\section{Temperature dependence of the current prefactor in the threshold coefficient}

\subsection{Where the assumption enters}

Let the current of a three-dimensional charge-trap string be limited by one grain boundary in the polysilicon channel of the selected cell:
\begin{equation}
I=I_0\exp\left[-\frac{E_b(V_g)}{kT}\right].
\label{eq:current}
\end{equation}
Here $k$ is Boltzmann's constant, $T$ the temperature, $V_g$ the gate voltage and $E_b$ the barrier height, measured from the electron Fermi level on the source side. We take the stored charge as fixed, $E_b$ as independent of $T$ at fixed $V_g$, $I_0$ as independent of $V_g$, and the gate control $s=-dE_b/dV_g$ as positive. The threshold voltage $V_{th}$ is the gate voltage at which $I$ equals a fixed sensing current $I_c<I_0$, so that
\begin{equation}
E_b(V_{th})=kTL,\qquad L=\ln\frac{I_0}{I_c}.
\label{eq:threshold}
\end{equation}
If $I_0$ is independent of temperature, $L$ is a constant, and differentiation gives
\begin{equation}
\left(\frac{dV_{th}}{dT}\right)_0=-\frac{kL}{s}
=-\frac{k\ln(I_0/I_c)}{|dE_b/dV_g|},
\label{eq:leading}
\end{equation}
with $s$ evaluated at $V_{th}$. At given $L$, weaker gate control enlarges the magnitude of this coefficient. Lowering $I_c$ raises $L$ but also moves the threshold, at the rate $\partial V_{th}/\partial L=-kT/s$. At fixed $T$, therefore,
\begin{equation}
\frac{\partial}{\partial L}\left(\frac{kL}{s}\right)
=\frac{k}{s}\left[1-\frac{E_bE_b''}{(E_b')^2}\right],
\label{eq:criterion}
\end{equation}
where primes denote derivatives with respect to $V_g$. A lower sensing current enlarges the magnitude where $E_bE_b''<(E_b')^2$, a condition met by a barrier linear in $V_g$.

The assumption examined here is the constancy of $I_0$. Equation~\eqref{eq:threshold} holds at each temperature separately and does not need it. It enters in the differentiation, where it removes the term $kT\,dL/dT$. Keeping that term gives
\begin{equation}
\frac{dV_{th}}{dT}=-\frac{k(L+p)}{s}
=\left(\frac{dV_{th}}{dT}\right)_0\left(1+\frac{p}{L}\right),
\qquad p=\frac{d\ln I_0}{d\ln T}.
\label{eq:corrected}
\end{equation}
Equation~\eqref{eq:leading} is thus the leading term for $L\gg|p|$, and the relative correction is $p/L$. Both $p$ and $L$ follow from a model of the flux over the barrier.

\subsection{The prefactor of a thin shell}

The macaroni channel is a semiconductor shell of thickness $t$ and mean radius $r$ between a dielectric core and the surrounding gate stack. For $t\ll r$ we unroll it into a flat strip of width $W=2\pi r$, periodic around the circumference and bounded by hard walls across the thickness. The electrons occupy an isotropic parabolic band of mass $m$ and combined spin and valley degeneracy $g$. At the top of the barrier the transverse modes have the energies
\begin{equation}
E_{nj}=E_b+\Delta\,(n^2-1)+\frac{\hbar^2\kappa_j^2}{2m},
\qquad \Delta=\frac{\pi^2\hbar^2}{2mt^2},
\label{eq:modes}
\end{equation}
with $n=1,2,\dots$ and $\kappa_j=2\pi j/W$ for integer $j$. By this convention $E_b$ includes the confinement energy of the lowest mode.

Each mode is given a constant transmission probability $\theta$ above $E_{nj}$ and none below. The grains on the two sides act as reservoirs whose Fermi levels differ by $qV_b$, where $q$ is the elementary charge and $V_b>0$ the voltage across the boundary. We hold $m$, $\theta$ and $V_b$ independent of $T$ and $V_g$. With Boltzmann occupation, which requires $E_b\gg kT$, the Landauer formula gives
\begin{equation}
\begin{aligned}
I&=\frac{g\theta q}{h}\sum_{n,j}\int_{E_{nj}}^{\infty}
\left[e^{-E/kT}-e^{-(E+qV_b)/kT}\right]dE\\
&=\frac{g\theta qkT}{h}\,(1-e^{-u})\sum_{n,j}e^{-E_{nj}/kT},
\end{aligned}
\label{eq:landauer}
\end{equation}
where $h=2\pi\hbar$ is Planck's constant and $u=qV_b/kT$. For a circumference much larger than the thermal wavelength $\lambda=h/\sqrt{2\pi mkT}$, the sum over $j$ becomes a Gaussian integral,
\begin{equation}
\frac{W}{2\pi}\int_{-\infty}^{\infty}e^{-\hbar^2\kappa^2/2mkT}\,d\kappa=\frac{W}{\lambda}.
\label{eq:gauss}
\end{equation}
The current then has the form of Eq.~\eqref{eq:current}, with
\begin{equation}
I_0=\frac{g\theta qkT}{h}\,\frac{W}{\lambda}\,Z\,(1-e^{-u}),
\qquad Z=\sum_{n=1}^{\infty}e^{-x(n^2-1)},
\qquad x=\frac{\Delta}{kT}.
\label{eq:prefactor}
\end{equation}
Since $\lambda\propto T^{-1/2}$, while $x$ and $u$ are proportional to $1/T$, the logarithmic derivative is
\begin{equation}
p=\frac32+\frac{x}{Z}\sum_{n=1}^{\infty}(n^2-1)\,e^{-x(n^2-1)}-\frac{u}{e^u-1}.
\label{eq:exponent}
\end{equation}
In the first term, $1$ comes from the thermal width of the transmitted energy window and $1/2$ from the growing number of circumferential modes. The second term describes the population of excited radial subbands and approaches $3xe^{-3x}$ for $x\gg1$. The third describes the backflow from the drain side.

The second term is positive, and $u/(e^u-1)<1$ because $e^u>1+u$. Hence $p>1/2$: within this model, Eq.~\eqref{eq:leading} underestimates the magnitude of the coefficient. In a thin shell with $x\gg1$, $p$ tends to $3/2$ for $u\gg1$ and to $1/2$ for $u\ll1$.

The correction can be absorbed into a redefined prefactor. At fixed $V_g$, the tangent to $\ln I$ as a function of $1/kT$ has the slope $-E_a$, with $E_a=E_b+pkT$, and extrapolates at $1/kT=0$ to the current $I_A=I_0e^{p}$. At threshold, Eq.~\eqref{eq:corrected} becomes
\begin{equation}
\frac{dV_{th}}{dT}=-\frac{k\ln(I_A/I_c)}{s}=-\frac{E_a}{sT}.
\label{eq:arrhenius}
\end{equation}
The term $p$ must therefore be added when $L$ is formed from the flux prefactor $I_0$, and it is already included when $L$ is formed from the Arrhenius intercept $I_A$.

\subsection{Shift over a finite temperature interval}

We now take the linear law $E_b=\gamma q(V_0-V_g)$, with constant $V_0$ and constant gate efficiency $\gamma$, so that $s=\gamma q$. Strong gate control means $\gamma$ near $1$, the value at which the barrier top follows the gate potential one to one. Equation~\eqref{eq:threshold} gives $V_{th}=V_0-kTL/\gamma q$. Between reads at $T_1$ and $T_2=T_1+\delta T$ the threshold shifts by
\begin{equation}
\delta V_{th}=-\frac{k}{\gamma q}\left[L(T_1)\,\delta T
+T_2\ln\frac{I_0(T_2)}{I_0(T_1)}\right].
\label{eq:shift}
\end{equation}
The first term is the shift with $I_0$ frozen at its value at $T_1$. The second is the correction, and it is independent of $I_c$. For constant $p$ it equals
\begin{equation}
-\frac{pk}{\gamma q}\,T_2\ln\frac{T_2}{T_1}
=-\frac{pk}{\gamma q}\left[\delta T+\frac{(\delta T)^2}{2T_1}+\dots\right],
\label{eq:expansion}
\end{equation}
where the series converges for $|\delta T|<T_1$. The temperature dependence of the prefactor thus steepens $V_{th}(T)$ and also bends it downward.

\subsection{Size in a thin channel with strong gate control}

Consider a model cell with the assumed parameters $t=5$~nm, $r=30$~nm, $m=0.3\,m_e$ (with $m_e$ the free-electron mass), $g=12$, $\theta=0.1$, $V_b=0.2$~V and $\gamma=0.8$. All values below belong to this model. At $T_1=300$~K it has $\Delta=50.1$~meV, $x=1.94$, $u=7.74$ and $W/\lambda=24.0$. For this circumference the sum over $j$ and the integral in Eq.~\eqref{eq:gauss} agree to better than one part in a million.

Equation~\eqref{eq:prefactor} gives $I_0=0.0289$~mA. In Eq.~\eqref{eq:exponent} the excited subbands add $0.017$ and the backflow subtracts $0.0034$, leaving $p=1.51$. The coefficient therefore gains the term
\begin{equation}
-\frac{pk}{\gamma q}=-0.163~\mathrm{mV/K}.
\label{eq:size}
\end{equation}
On heating to $T_2=360$~K, the correction in Eq.~\eqref{eq:shift} is $-10.7$~mV. Holding $p$ at its value at $T_1$, as on the left of Eq.~\eqref{eq:expansion}, reproduces this to within one percent. The results for three sensing currents follow, with $L$, $p$ and the coefficients taken at $T_1$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$I_c$ (nA) & $L$ & \multicolumn{2}{c}{$dV_{th}/dT$ (mV/K)} & $p/L$ (\%) & \multicolumn{2}{c}{$\delta V_{th}$ (mV)}\\
 & & constant $I_0$ & corrected & & constant $I_0$ & corrected\\
\hline
1 & 10.3 & $-1.11$ & $-1.27$ & 15 & $-66.4$ & $-77.1$\\
10 & 7.97 & $-0.86$ & $-1.02$ & 19 & $-51.5$ & $-62.3$\\
100 & 5.67 & $-0.61$ & $-0.77$ & 27 & $-36.6$ & $-47.4$\\
\hline
\end{tabular}
\end{center}

At threshold every transmitted state lies at least $kTL$ above the source Fermi level, so its Fermi occupation differs from the Boltzmann value by a fraction below $e^{-L}$. This bound is $0.35$\% at the largest tabulated current and smaller in the other rows.

The parameters $g$, $\theta$ and $W$ are absent from $p$ and enter $L$ through a logarithm. A tenfold reduction of $\theta$ therefore acts like a tenfold increase of $I_c$, moving the result down one row. The boundary voltage affects both quantities: with an assumed $V_b=10$~mV and $I_c=10$~nA, one finds $p=0.70$, $L=6.83$ and a relative correction of $10$\%.

How far can the boundary voltage and the shell thickness move $p$? The figure shows Eq.~\eqref{eq:exponent} against $V_b$ at $T_1=300$~K and $m=0.3\,m_e$: for $t=5$~nm, $p$ rises from near $1/2$ to near $3/2$ as the backflow dies out, with the crossover at $V_b$ of the order of $kT_1/q=26$~mV. In thicker shells, with $t=7.5$ and $10$~nm, the excited subbands lift the whole curve by an amount independent of $V_b$.

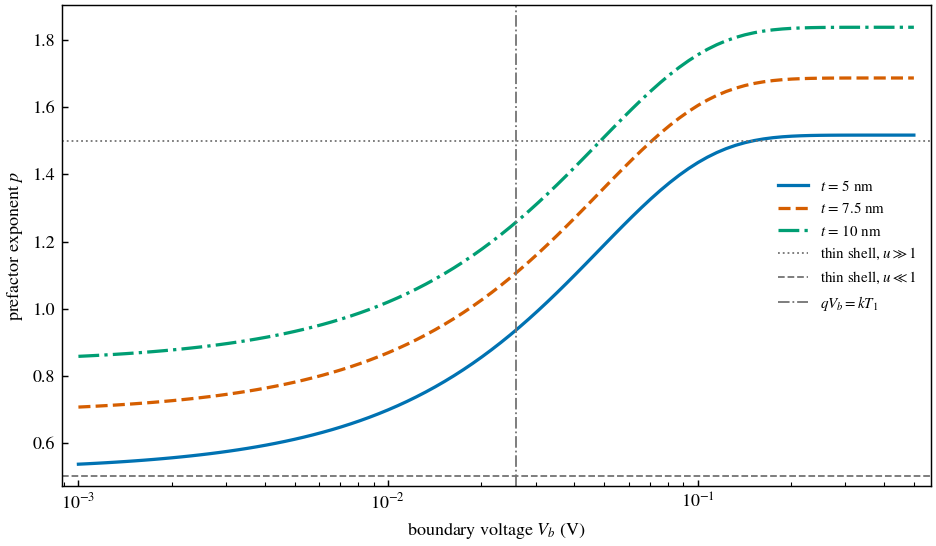

Gate control divides the leading term and the correction alike. At the original $V_b$, a weaker assumed efficiency $\gamma=0.4$ raises the magnitude of the term in Eq.~\eqref{eq:size} to $0.326$~mV/K and leaves $p/L$ unchanged. Strong gate control thus reduces the correction in millivolts, while its size relative to Eq.~\eqref{eq:leading} remains between $15$\% and $27$\% over the tabulated sensing currents.